Specular decay in Poisson growth: the first correction for downward transport

If every atom stays on the column where it lands, the specular electron beam from a growing surface fades without layer oscillations. This tutorial locates that assumption in the derivation, relaxes it to first order, and evaluates the correction for a model of Fe on Fe(001).

Premises

The surface is an infinite square array of columns without vacancies or overhangs. Each column has an integer height h, counted in layers of spacing d, and all heights start at zero. Atoms arrive at random, independently and uniformly. The deposited amount N, in layers, serves as the clock, so each column receives arrivals at unit rate per unit N.

Scattering is kinematic, meaning single scattering, and every column top scatters with the same amplitude, independent of N. With q_z the momentum transfer normal to the surface, define the phase per layer φ = q_z d, with 0 ≤ φ ≤ π, and write z = exp(iφ). The sharp specular beam, without the diffuse background, has the amplitude and intensity

A = ⟨z^h⟩,  R = |A|².

Angle brackets denote the average over columns. Both quantities equal 1 for the flat starting surface.

Where the assumption enters

Let w be the rate at which a given column gains atoms. Each gain multiplies its phase factor z^h by z, so

dA/dN = (z − 1)⟨w z^h⟩.  (1)

If every atom stays on the column where it lands, w = 1 whatever the neighbouring heights are. This is where the assumption enters: it turns the average in (1) into A itself. The columns are then independent, with the Poisson distribution P(h) = exp(−N) N^h/h!, and

A₀ = exp[N(z − 1)],  R₀ = exp[−2N(1 − cos φ)].  (2)

For φ > 0 the intensity falls monotonically. At the out-of-phase condition, φ = π, it is exp(−4N).

Letting atoms step down

Now give each arriving atom one chance to move. With probability p it picks one of the four neighbouring columns at random and moves there if that column is lower. Otherwise it stays. After landing is complete, it does not move again.

A column loses arrivals at rate p/4 to each lower neighbour and gains them at rate p/4 from each higher neighbour. Therefore

w = 1 + (p/4) Σ sgn(h′ − h),

where the sum runs over the four neighbour heights h′, and sgn is +1, 0 or −1 for a positive, zero or negative argument. The sign averages to zero by symmetry, so the mean height remains N. The four neighbours are statistically equivalent, and (1) becomes

dA/dN = (z − 1)[A + p⟨sgn(h′ − h) z^h⟩].  (3)

The new term involves two columns, but it already carries a factor p. To first order in p it can therefore be evaluated with the independent Poisson heights of p = 0.

Evaluating the new term

Sort the pairs of columns by their height difference m = h′ − h, and define the weights

Q_m = (1/A₀) Σ_h P(h) P(h + m) z^h,

with P zero for negative heights. The average in (3) is A₀s, where s = Σ_m sgn(m) Q_m.

An arrival on the neighbour raises m by one. An arrival on the column itself lowers m by one and supplies a factor z. Including the change of A₀ from (2),

dQ_m/dN = Q_(m−1) + zQ_(m+1) − (1 + z)Q_m.

Multiply by sgn(m) and sum over m. The terms cancel except where the sign changes, leaving

ds/dN = Q₀ + Q₋₁ − z(Q₀ + Q₁).

Exchanging the two columns in the definition gives Q₋₁ = zQ₁, so ds/dN = (1 − z)Q₀, with s = 0 at N = 0. The remaining weight is the series of the modified Bessel function I₀:

Q₀(N) = exp[−N(1 + z)] Σ_h (N²z)^h/(h!)² = exp[−N(1 + z)] I₀(2N√z),  (4)

where √z = exp(iφ/2).

To first order, (3) reads d(ln A)/dN = (z − 1)(1 + ps). Integrating once for s and once more for ln A gives

ln A = (z − 1)N − p(z − 1)² ∫₀^N (N − n) Q₀(n) dn.

Finally, use ln R = 2 Re(ln A) and (z − 1)² = −2z(1 − cos φ). The result, to first order in p at fixed N and φ, is

ln R = −2(1 − cos φ)[N − 2pC(N, φ)],  (5)

C(N, φ) = ∫₀^N (N − n) Re[z Q₀(n)] dn.  (6)

The decay thus follows the Poisson law with N replaced by an apparent thickness N − 2pC. The relative correction to the exponent is 2pC/N, and using (5) presupposes that its magnitude is small compared with 1.

What the correction means

At small N, Q₀ tends to 1 and C tends to (N²/2) cos φ. Counting atoms gives the same result. The fraction of occupied columns is then N, so pN²/2 atoms per column have landed on another atom and stepped down. Each such move replaces the heights 2 and 0 by 1 and 1. It changes the summed phase factors by 2z − z² − 1 = −(z − 1)², as in the expression for ln A. Early in growth, downward transport therefore brightens the beam for 0 < φ < π/2 and dims it for φ > π/2.

Near the in-phase condition the beam measures roughness. Expanding the definition of R for small φ gives ln R = −σ²φ² to leading order, where σ² is the height variance in units of d². Comparison with (5) yields

σ² = N − 2pC(N, 0),

C(N, 0) = (N/6) exp(−2N)[4N I₀(2N) + (4N − 1) I₁(2N)],

with I₁ the modified Bessel function of order one. This closed form satisfies (6) because its second derivative is exp(−2N) I₀(2N), and both it and its first derivative vanish at N = 0.

The integrand of C(N, 0) is positive, so downward transport smooths the film. For large N, C(N, 0) approaches 2N^(3/2)/(3√π), and the fractional reduction of the variance approaches (4p/3)√(N/π). The expansion of the variance thus requires p√N to be small, which limits the thickness for any given p.

Size of the correction for Fe on Fe(001)

Take T = 100 K and φ = 0.2π, near in-phase. The square array of columns stands in for the Fe(001) surface, and the step-down probability is assumed to be p = 0.05. The numbers below belong to this model and are not measured properties of iron.

To compare thermal motion with the landing move, assume a hopping barrier E = 0.5 eV, an attempt frequency ν = 10¹³ s⁻¹ and a deposition rate F = 0.01 layers per second. With k_B the Boltzmann constant, the Arrhenius law gives (ν/F) exp(−E/k_BT) = 6.3 × 10⁻¹¹ hops per atom during the growth of one layer. This is more than six orders of magnitude below p, consistent with the premise that atoms stay put after landing.

At this phase the Poisson decay constant is 2(1 − cos φ) = 0.382 per layer. Numerical integration of (6), followed by exponentiation of (5), gives:

N | C | Poisson R₀ | corrected R | R/R₀ | 2pC/N
1 | 0.279 | 0.683 | 0.690 | 1.01 | 2.8 %
2 | 0.888 | 0.466 | 0.482 | 1.03 | 4.4 %
5 | 3.93 | 0.148 | 0.172 | 1.16 | 7.9 %
10 | 12.3 | 0.0219 | 0.0351 | 1.60 | 12 %

The last column is also the fraction by which the thickness is underestimated if it is read from the intensity with the uncorrected law (2). That error grows from 2.8 % at one layer to 12 % at ten.

The Poisson intensity falls to 1/e at N = 2.62 layers. To first order, downward transport delays this point by 2pC evaluated there, which is 0.14 layers.

For comparison, at φ = π equation (4) reduces to Q₀(n) = J₀(2n), the ordinary Bessel function of order zero. Then C(1, π) = −0.425, and the same p lowers the intensity at one layer by 16 %. At φ = 0.2π it raises that intensity by 1.1 %.

Brightening gives way to dimming near φ = π/2, where the curves of R/R₀ against phase cross 1; they are drawn from (5) for N = 1/2, 1 and 2 at p = 0.05. Both effects grow over these thicknesses, but the gain at small phases stays much weaker than the loss at the out-of-phase condition.

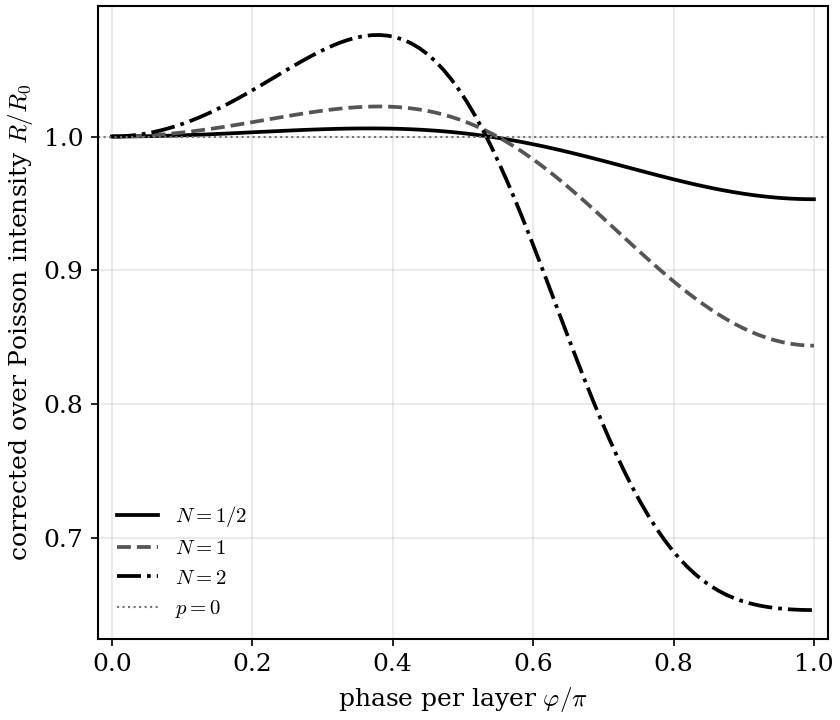

Does the correction bring oscillations?

An oscillation needs the intensity to rise somewhere. Differentiating (5),

d(ln R)/dN = −2(1 − cos φ)[1 − 2p ∫₀^N Re(zQ₀) dn],

so a rise requires the term subtracted in the brackets to exceed 1. The representation I₀(u) = (1/π) ∫₀^π exp(u cos θ) dθ implies |I₀(u)| ≤ I₀(Re u), and hence

|Q₀(n)| ≤ exp[−n(1 + cos φ)] I₀(2n cos(φ/2)).

At φ = 0.2π, the integral of this bound from 0 to 10 is B = 2.60. For every N up to 10, the subtracted term is therefore at most 2pB = 0.26 in magnitude, which is below 1. At φ = 0.2π and p = 0.05, to first order in p, the model's specular intensity decays monotonically throughout the first ten layers.